Zero-order desorption from two coexisting adsorbed phases: solution key

Setting and premises. A model of submonolayer Ag on Mo(110) has identical sites, at most one atom per site, coverage θ and n_s sites per area. Each atom has binding energy ε, mean-field attraction W and three vibrations of frequency ω. The vapour is ideal and monatomic, with the same electronic weight as the layer. The sticking coefficient S is constant, the same on both phases. The adsorbed phases stay in equilibrium, boundary energy is omitted, and desorbed atoms do not return.
Put u = W/kT, x = ħω/kT, E₀ = ε + W/2.

(a) Dimensions
From p, m and kT, the one power product with unit 1/(area·time) is p/√(mkT). The half-Maxwellian average of velocity supplies 1/√(2π). Detailed balance equates desorption with sticking:
J₀ = S p_eq/√(2πmkT).

(b) Coexistence
The free energy per site is
f = −εθ − Wθ²/2 + 3θkT ln[2 sinh(x/2)] + kT[θ ln θ + (1−θ) ln(1−θ)].
At μ₀ = −E₀ + 3kT ln[2 sinh(x/2)], f − μ₀θ is symmetric under θ → 1−θ. For u > 4 it has two equal minima, θ_g < 1/2 and θ_d = 1−θ_g, where
ln[θ_g/(1−θ_g)] = u(θ_g − 1/2).
Between them μ = μ₀, whatever the total coverage. Equating μ₀ to the vapour's kT ln(p_eq Λ³/kT), with Λ = h/√(2πmkT), gives
J₀ = S (2πm(kT)²/h³) [2 sinh(x/2)]³ e^(−E₀/kT).

(c) Arrhenius energy
Let ΔH be the molar vapour enthalpy, 5RT/2, minus the molar energy of the island phase (no spreading-pressure term). Differentiation gives
E_a = RT² d ln J₀/dT = ΔH − RT/2 + N_A Wθ_g/2.
For θ_g → 0 at fixed W, E_a → ΔH − RT/2.

(d) Regimes and crossovers
Coverage, outside coexistence: J/J₀ = [θ/(1−θ)] e^(u/2−uθ).
• θ → 0: J/J₀ = e^(u/2) θ[1 + (1−u)θ + …], first order.
• η = 1−θ → 0: J/J₀ = (e^(−u/2)/η)[1 + (u−1)η + …].
• Crossovers: θ_g and θ_d.

Attraction:
• u → ∞: θ_g = q[1 + (u−1)q + …], q = e^(−u/2).
• u → 4⁺: θ_g = 1/2 − (√3/4)√(u−4) + …; E_a → ΔH + RT_c/2, with T_c = W/4k.
• The two corrections to ΔH cancel at uθ_g = 1. Then ln(u−1) = u/2 − 1, so u = 4.51.

Vibration:
• x → 0: [2 sinh(x/2)]³ = x³(1 + x²/8 + …), so J₀ ∝ T⁻¹e^(−E₀/kT).
• x → ∞: it becomes e^(3x/2)(1 − 3e^(−x) + …), so J₀ ∝ T²e^(−(E₀−3ħω/2)/kT).
• Crossover scale: x = 1.

Sticking: J₀ ∝ S throughout 0 < S ≤ 1; E_a is unchanged.

(e) Numbers
Given: T = 900 K, m = 107.87 amu, initial θ = 0.5.
Assumed: ε = 2.2 eV, W = 0.8 eV, ħω = 12 meV, S = 1, n_s = 1.4 × 10¹⁵ cm⁻².

θ_g = 0.00609
J₀ = 6.12 × 10¹⁴ cm⁻² s⁻¹
Time to reach θ_g: (θ−θ_g)n_s/J₀ = 1.13 s
E_a/N_A = 2.522 eV
kT/2 = 38.8 meV; Wθ_g/2 = 2.44 meV
Cancellation temperature: 2060 K; T_c = 2320 K
Vibrational crossover: 139 K

The model run therefore starts in coexistence and desorbs at constant rate until θ = θ_g.

The plot below shows J/J₀ against coverage at T = 900 K and W = 0.8 eV, together with the leading first-order law e^(u/2)θ. Read from right to left, as the run proceeds, the rate stays at J₀ down to θ_g = 0.00609, then falls with coverage, close to the first-order line.

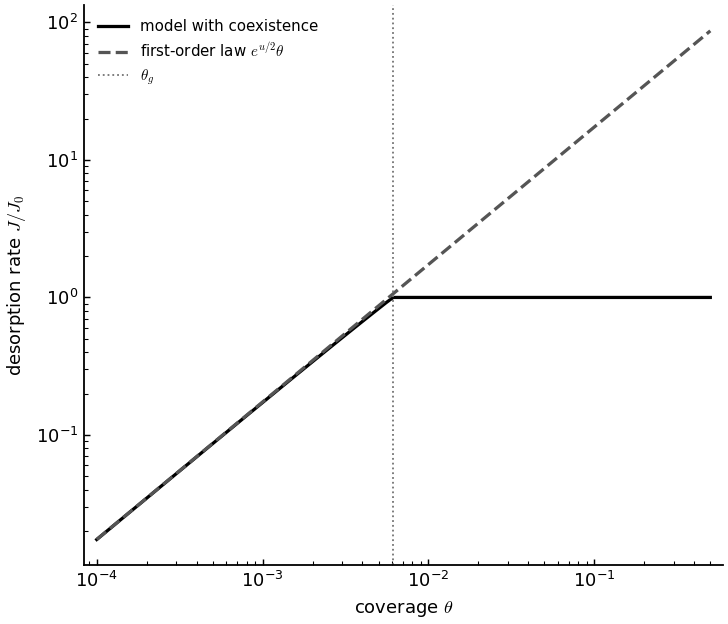

